\section*{Problem}

A $d^1$ double perovskite of the Ba$_2$NaOsO$_6$ type is modelled by one $t_{2g}$ electron on each site of an fcc lattice with cubic lattice constant $a$. All results are those of the model. Angular momenta are in units of $\hbar$. The orbitals $xy$, $yz$, $zx$ carry an effective angular momentum $l=1$. The true orbital angular momentum is $\mathbf L=-\kappa\mathbf l$, where the covalent reduction factor $\kappa$ enters the magnetic moment and no bond energy. The spin--orbit coupling $-\zeta\,\mathbf l\cdot\mathbf S$, with $\zeta>0$, is taken so large that each site stays in the quartet $j=3/2$ of $\mathbf j=\mathbf l+\mathbf S$.

A site has four nearest neighbours in the $xy$ plane. Each such bond, between sites 1 and 2, has the energy
\begin{equation}
H_{12}=J\left(\mathbf S_{1,xy}\cdot\mathbf S_{2,xy}-\tfrac14 n_{1,xy}n_{2,xy}\right)+V\,n_{1,xy}n_{2,xy}.
\label{bond}
\end{equation}
Here $n_{xy}$ is the occupation of the $xy$ orbital and $\mathbf S_{xy}=\mathbf S\,n_{xy}$. The $yz$ and $zx$ bonds follow by cyclic permutation. The assumed reference values are an exchange $J=$ 4 meV, a repulsion $V=$ 3 meV and $\kappa=$ 0.8.

Use mean-field theory. Let $T_Q$ and $T_M$ be the temperatures at which the uniform paramagnet becomes linearly unstable to quadrupolar and to magnetic order. The higher of the two marks the first instability on cooling. Predict the sign and size of the response to each change, first by reasoning and then by calculation.

\begin{enumerate}
\item[(a)] $J$ is raised by 10\,\%. Find $T_Q$ and $T_M$.
\item[(b)] $V$ is lowered by 20\,\%. Find $T_Q$ and $T_M$.
\item[(c)] A tetragonal field $\varepsilon\,n_{xy}$ of either sign, with $|\varepsilon|=$ 1 meV, acts on every site. Find $T_Q$ and $T_M$.
\item[(d)] In a prescribed layered state with a canted moment along $[110]$, specified in part (d) of the solution, either $\kappa$ is lowered to 0.7 or the $xy$ occupation is lowered from $1/3$ to $1/4$. Find the net moment and the canting angle.
\end{enumerate}

\section*{Solution}

\subsection*{Projection on the quartet}

The $xy$ orbital is the state $l^z=0$. In the basis $|l^z,S^z\rangle$ the quartet states $|m\rangle$ are
\begin{equation}
|{\pm\tfrac32}\rangle=|{\pm1},\pm\tfrac12\rangle,\qquad
|{\pm\tfrac12}\rangle=\sqrt{\tfrac23}\,|0,\pm\tfrac12\rangle+\sqrt{\tfrac13}\,|{\pm1},\mp\tfrac12\rangle .
\end{equation}
Hence $n_{xy}$ and $\mathbf S_{xy}$ vanish on $m=\pm3/2$. On the doublet $m=\pm1/2$ they equal $2/3$ times the unit matrix and $2/3$ times a spin $1/2$. The polynomials with these matrix elements are
\begin{equation}
n_{xy}=\tfrac34-\tfrac13(j^z)^2,\qquad
S^z_{xy}=\tfrac34j^z-\tfrac13(j^z)^3,\qquad
S^{x,y}_{xy}=\tfrac14j^{x,y}-\tfrac13j^zj^{x,y}j^z .
\label{proj}
\end{equation}
Taking traces with $\mathbf j$ gives the dipolar parts $j^z/15$ of $S^z_{xy}$ and $2j^{x,y}/15$ of $S^{x,y}_{xy}$. The remainders are octupoles, and $n_{xy}-1/3$ is a quadrupole. Normalise each multipole $O$ to $\mathrm{Tr}\,O^2=1$ and measure couplings in units of $J/45$. Besides dipole--octupole cross terms, the $z$ part of the exchange then has the dipolar coupling 1 and the octupolar coupling 9. The $x$ and $y$ parts each have 4 and 6, and the density part has the quadrupolar coupling $-5$. The higher multipoles are thus coupled as strongly as the dipoles.

To keep them all, introduce two commuting sets of Pauli matrices, $\boldsymbol\sigma$ and $\boldsymbol\tau$. The states $m=\frac12,-\frac12,-\frac32,\frac32$ are assigned $(\sigma^z,\tau^z)=(+,+),(-,+),(+,-),(-,-)$. Then $\tau^z=\frac54-(j^z)^2$ and $\tau^x=[(j^x)^2-(j^y)^2]/\sqrt3$ are quadrupoles, while the pseudospin $\boldsymbol\sigma$ is odd under time reversal. With $\boldsymbol\tau=(\tau^z,\tau^x)$, Eq.~\eqref{proj} and its cyclic partners become
\begin{equation}
n_\alpha=\tfrac13(1+\mathbf e_\alpha\cdot\boldsymbol\tau),\qquad
\mathbf e_{xy}=(1,0),\quad
\mathbf e_{yz}=\left(-\tfrac12,-\tfrac{\sqrt3}2\right),\quad
\mathbf e_{zx}=\left(-\tfrac12,\tfrac{\sqrt3}2\right),
\end{equation}
\begin{equation}
\begin{aligned}
\mathbf S_{xy}&=\tfrac12(\sigma^x,\sigma^y,\sigma^z)\,n_{xy},\\
\mathbf S_{yz}&=\tfrac12(-\sigma^x,\sigma^y,-\sigma^z)\,n_{yz},\\
\mathbf S_{zx}&=\tfrac12(\sigma^x,-\sigma^y,-\sigma^z)\,n_{zx}.
\end{aligned}
\label{spins}
\end{equation}
The signs cancel between the two ends of a bond, so Eq.~\eqref{bond} for a bond in the plane $\alpha$ reads
\begin{equation}
H_{12}=\left(\tfrac14J\,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2+W\right)n_{1,\alpha}n_{2,\alpha},\qquad W=V-\tfrac14J .
\label{kk}
\end{equation}

\subsection*{The reference state}

Equation~\eqref{kk} is invariant under a common rotation of all pseudospins, so one component $\sigma$ suffices. The quadrupolar variables are $(\tau^z,\tau^x)$ and the magnetic ones are $(\sigma,\sigma\tau^z,\sigma\tau^x)$. These five operators are traceless, mutually orthogonal and square to one. In the cubic paramagnet a term $-bO$ for any one of them therefore induces $\langle O\rangle=b/k_BT$ to first order in $b$.

Terms linear in $\boldsymbol\tau$ drop out of the lattice sum because $\sum_\alpha\mathbf e_\alpha=0$. For a modulation with wave vector $\mathbf q$, the mean fields are the amplitudes multiplied by the matrices
\begin{equation}
K_Q=-\frac W9\sum_\alpha\gamma_\alpha\,\mathbf e_\alpha\mathbf e_\alpha^{T},\qquad
K_M=-\frac J{36}\sum_\alpha\gamma_\alpha\,\mathbf v_\alpha\mathbf v_\alpha^{T},
\end{equation}
where $\mathbf v_\alpha=(1,\mathbf e_\alpha)$ and $\gamma_{xy}=4\cos(q_xa/2)\cos(q_ya/2)$, and cyclically. An instability occurs when $k_BT$ falls to the largest eigenvalue.

That eigenvalue is convex in each of the three cosines separately, so its maximum is attained with all cosines equal to $\pm1$. This leaves $\mathbf q=0$ and the three equivalent points $X_x$, $X_y$, $X_z$. At $\mathbf q=0$, $K_Q$ is $-2W/3$ times the unit matrix and $K_M$ has no positive eigenvalue. At $X_z=(0,0,2\pi/a)$ successive $(001)$ layers alternate, $(\gamma_{xy},\gamma_{yz},\gamma_{zx})=(4,-4,-4)$, and
\begin{equation}
K_Q=W\begin{pmatrix}-\frac29&0\\0&\frac23\end{pmatrix},\qquad
K_M=\frac J9\begin{pmatrix}1&-2&0\\-2&-\frac12&0\\0&0&\frac32\end{pmatrix}.
\end{equation}
For $J>0$ and $W>0$ it follows that
\begin{equation}
k_BT_Q=\frac23\left(V-\frac J4\right),\qquad k_BT_M=\frac{1+\sqrt{73}}{36}\,J .
\label{temps}
\end{equation}
The quadrupolar mode is a staggered $\tau^x$, that is, a staggered $n_{zx}-n_{yz}$. It precedes the magnetic instability if
\begin{equation}
\frac VJ>\frac{7+\sqrt{73}}{24},
\label{crit}
\end{equation}
and this threshold equals 0.648. The reference values satisfy the condition, with $T_Q=$ 15.5 K and $T_M=$ 12.3 K.

\subsection*{(a) Stronger exchange}

\emph{Reasoning.} The magnetic matrix is proportional to $J$, so $T_M$ rises by the same fraction as $J$. The density part of the exchange favours equal orbitals on a bond and opposes the staggered pattern, so $T_Q$ falls. From $T_Q\propto W$,
\begin{equation}
\frac{\delta T_M}{T_M}=\frac{\delta J}J,\qquad
\frac{\delta T_Q}{T_Q}=-\frac J{4W}\,\frac{\delta J}J ,
\end{equation}
which predicts a fall of $T_Q$ by 5.0\,\%.

\emph{Calculation.} Equation~\eqref{temps} gives $T_Q=$ 14.7 K and $T_M=$ 13.5 K. The quadrupoles still order first, but $T_Q-T_M$ shrinks from 3.2 K to 1.2 K. By Eq.~\eqref{crit} the two temperatures meet when $J$ has been raised by 16\,\%.

\subsection*{(b) Weaker repulsion}

\emph{Reasoning.} The repulsion is absent from $K_M$, so $T_M$ is unchanged. The exchange cancels part of $V$ in $W$, which amplifies the relative change of $T_Q$:
\begin{equation}
\frac{\delta T_Q}{T_Q}=\frac VW\,\frac{\delta V}V .
\end{equation}
The predicted fall is 30\,\%.

\emph{Calculation.} Now $V/J=$ 0.60, below the threshold, and $T_Q=$ 10.8 K lies under $T_M=$ 12.3 K. The first instability becomes magnetic.

At $V=0$ one has $W=-J/4$, and the leading quadrupolar mode is uniform, with $k_BT_Q=J/6$. This is below $k_BT_M$. The exchange alone therefore supplies a quadrupolar coupling, but a quadrupolar instability above the magnetic one requires the repulsion in this model.

\subsection*{(c) Tetragonal field}

The field induces a uniform polarisation $t=\langle\tau^z\rangle=3\langle n_{xy}\rangle-1$. The energy per site is $W(2+t^2)/3+\varepsilon(1+t)/3$. Its derivative gives the single-site Hamiltonian $(\varepsilon+2Wt)\tau^z/3$, so that
\begin{equation}
t=-\tanh\frac{\varepsilon+2Wt}{3k_BT},\qquad
t\simeq-\frac{\varepsilon}{3k_BT+2W}\quad\text{to first order in }\varepsilon .
\label{self}
\end{equation}
The operators $\tau^z$, $\sigma$ and $\sigma\tau^z$ commute with this Hamiltonian and respond through their covariances. The operators $\tau^x$ and $\sigma\tau^x$ anticommute with $\tau^z$, so a field on either rotates the polarisation. Their response is $r/k_BT$ with $r=t/\operatorname{artanh}t$. The susceptibilities, multiplied by $k_BT$, are
\begin{equation}
\chi_Q=\begin{pmatrix}1-t^2&0\\0&r\end{pmatrix},\qquad
\chi_M=\begin{pmatrix}1&t&0\\t&1&0\\0&0&r\end{pmatrix}.
\end{equation}
An instability now occurs when $k_BT$ equals the largest eigenvalue of $\chi K$. The convexity argument applies to the symmetric matrix $\chi^{1/2}K\chi^{1/2}$, which has the same eigenvalues.

\emph{Reasoning for $T_Q$.} The matrix $\chi_Q$ is even in $t$ and both entries are reduced, so $T_Q$ falls quadratically for either sign of $\varepsilon$. Since $r\ge1-t^2$, the pure $\tau^x$ mode at $X_z$ remains the leading one. At $T_Q$, Eq.~\eqref{self} gives $t\simeq-\varepsilon/4W$, and $r\simeq1-t^2/3$ yields
\begin{equation}
\frac{\delta T_Q}{T_Q}\simeq-\frac13\left(\frac{\varepsilon}{4W}\right)^2 ,
\end{equation}
a fall of 0.52\,\%.

\emph{Reasoning for $T_M$.} In the $X_z$ pattern the $yz$ and $zx$ bonds join antiparallel pseudospins and gain exchange energy. A field $\varepsilon>0$ moves the electron into the $yz$ and $zx$ orbitals and strengthens these bonds, which favours $X_z$. A field $\varepsilon<0$ fills the $xy$ orbital and favours $X_x$ and $X_y$, where the $xy$ bonds join antiparallel pseudospins. Thus $T_M$ rises for both signs.

To first order $\delta T_M/T_M=2t\,w_0w_1$, where $w_0$ and $w_1$ are the $\sigma$ and $\sigma\tau^z$ components of the normalised leading eigenvector of $K_M$. At $X_z$ one finds $2w_0w_1=-8/\sqrt{73}$. At $X_x$ and $X_y$ the $\boldsymbol\tau$ part of the eigenvector is rotated by $\pm2\pi/3$, which multiplies $w_1$ by $-1/2$. Selecting the mode that gains,
\begin{equation}
\frac{\delta T_M}{T_M}\simeq\frac{|\varepsilon|}{\sqrt{73}\,(3k_BT_M+2W)}\times
\begin{cases}8,&\varepsilon>0,\\4,&\varepsilon<0.\end{cases}
\end{equation}
The predicted rises are 13.0\,\% and 6.5\,\%, and $T_M(\varepsilon)$ has a cusp at $\varepsilon=0$.

\emph{Calculation.} Inserting the quadrupolar condition $k_BT=2Wr/3$ in Eq.~\eqref{self} gives $t=-\varepsilon/4W$ without expansion. For $|\varepsilon|<4W$, therefore,
\begin{equation}
k_BT_Q=\frac{2W}3\,\frac{y}{\operatorname{artanh}y},\qquad y=\frac{\varepsilon}{4W},
\label{tq}
\end{equation}
and $T_Q$ falls by 0.52\,\%. With $\lambda=9k_BT_M/J$, the magnetic condition at $X_z$ is
\begin{equation}
\lambda=\tfrac14\left(1-8t+\sqrt{73-16t-8t^2}\right).
\label{xz}
\end{equation}
At $X_x$ and $X_y$, $\lambda$ is the largest root of
\begin{equation}
\lambda^3-2(1+t)\lambda^2-\tfrac34r(5-4t)\lambda+\tfrac{27}4r(1-t^2)=0 .
\end{equation}
Each condition is solved together with Eq.~\eqref{self}. For positive $\varepsilon$ the $X_z$ mode leads, with $t=$ −0.132, and $T_M$ rises by 12.2\,\%. For negative $\varepsilon$ the $X_x$ and $X_y$ modes lead, with $t=$ 0.134, and $T_M$ rises by 7.5\,\%.

Both signs reduce $T_Q-T_M$. Equating the temperatures of Eqs.~\eqref{tq} and \eqref{xz} at $t=-y$ shows that a positive field closes the interval at $\varepsilon=$ 2.00 meV. The table collects the results of (a) to (c).

A smooth maximum of $T_Q$ lies above a cusp of $T_M$ when both are plotted against the field $\varepsilon$ at fixed $J=$ 4 meV and $V=$ 3 meV. At the cusp the leading magnetic mode changes from $X_x$ and $X_y$ on the left to $X_z$ on the right, and the first-order result underestimates $T_M$ on the left and overestimates it on the right. Beyond the marked field of 2.00 meV the first instability is magnetic.

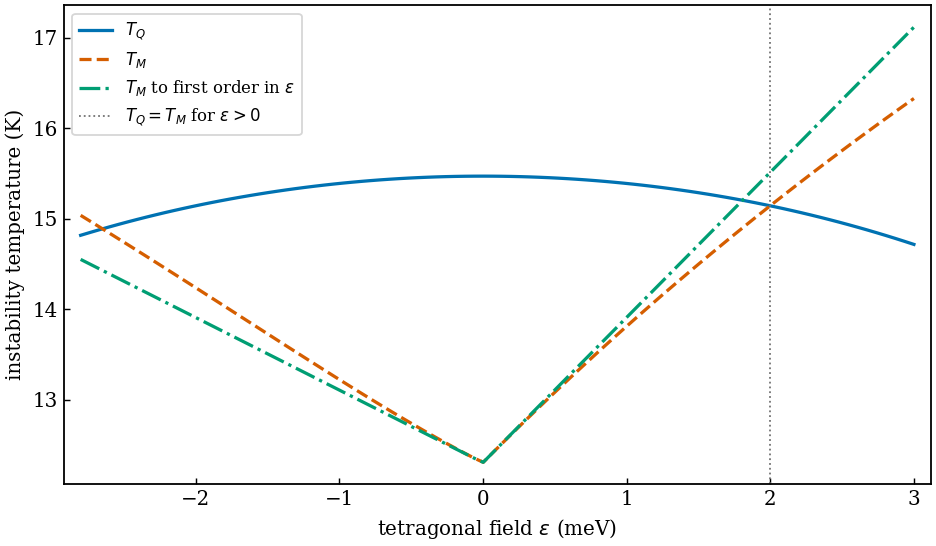

\begin{center}
\begin{tabular}{lccl}
\hline
Case & $T_Q$ (K) & $T_M$ (K) & First instability\\
\hline
Reference & 15.5 & 12.3 & quadrupolar\\
(a) $J$ raised & 14.7 & 13.5 & quadrupolar\\
(b) $V$ lowered & 10.8 & 12.3 & magnetic\\
(c) $\varepsilon>0$ & 15.4 & 13.8 & quadrupolar\\
(c) $\varepsilon<0$ & 15.4 & 13.2 & quadrupolar\\
\hline
\end{tabular}
\end{center}

\subsection*{(d) The canted moment}

In the quartet $\mathbf S=\mathbf j/3$ and $\mathbf l=2\mathbf j/3$, so the magnetic moment is
\begin{equation}
\boldsymbol\mu=-\mu_B(2\mathbf S-\kappa\mathbf l)=-\tfrac23(1-\kappa)\mu_B\,\mathbf j .
\end{equation}
Summing Eq.~\eqref{spins} over the orbitals gives
\begin{equation}
j^{x,y}=\tfrac12\sigma^{x,y}\left(1+\tau^z\pm\sqrt3\,\tau^x\right),\qquad
j^z=\sigma^z\left(\tau^z-\tfrac12\right).
\label{jop}
\end{equation}
The state is a premise of this part and is not obtained by minimising the energy. It is a product state in which both $\boldsymbol\sigma$ and $\tau^x$ alternate between $(001)$ layers:
\begin{equation}
\langle\boldsymbol\sigma\rangle=\pm\mathbf s,\qquad
\langle\tau^x\rangle=\pm\sqrt{1-t^2},\qquad
\langle\tau^z\rangle=t,\qquad
\mathbf s=\frac{(-1,1,0)}{\sqrt2}.
\end{equation}
The $xy$ occupations $1/3$ and $1/4$ correspond to $t=0$ and $t=-1/4$. The canting angle $\phi$ is the angle between the moment of a layer and the net moment.

\emph{Reasoning.} The spin and orbital moments cancel at $\kappa=1$, so the moment is proportional to $1-\kappa$. Lowering $\kappa$ raises it by 50\,\% and leaves $\phi$ unchanged, because both layers scale alike.

The net moment comes from the terms $\sigma^{x,y}\tau^x$ in Eq.~\eqref{jop}, in which the two alternating signs cancel. Emptying the $xy$ orbital lowers it in second order, by the fraction $t^2/2$, or 3.1\,\%. The staggered moment is proportional to $1+t$ and falls in first order. The canting therefore decreases, with $\delta\ln\tan\phi\simeq t$.

\emph{Calculation.} Equation~\eqref{jop} gives, for the two kinds of layer,
\begin{equation}
\langle\mathbf j\rangle=-\frac{\sqrt{3(1-t^2)}}2\,\frac{(1,1,0)}{\sqrt2}\pm\frac{1+t}2\,\mathbf s .
\end{equation}
For $\kappa<1$ the net moment per site points along $[110]$, and
\begin{equation}
\mu_{\rm net}=(1-\kappa)\sqrt{\frac{1-t^2}3}\;\mu_B,\qquad
\tan\phi=\sqrt{\frac{1+t}{3(1-t)}} .
\end{equation}
At the reference $\kappa$ and $t=0$ the net moment is 0.115\,$\mu_B$ and $\phi$ is 30.0 degrees. Lowering $\kappa$ to 0.7 raises the moment to 0.173\,$\mu_B$ at the same angle. Lowering the $xy$ occupation to $1/4$ instead reduces the moment by 3.2\,\%, to 0.112\,$\mu_B$, and reduces the canting angle to 24.1 degrees.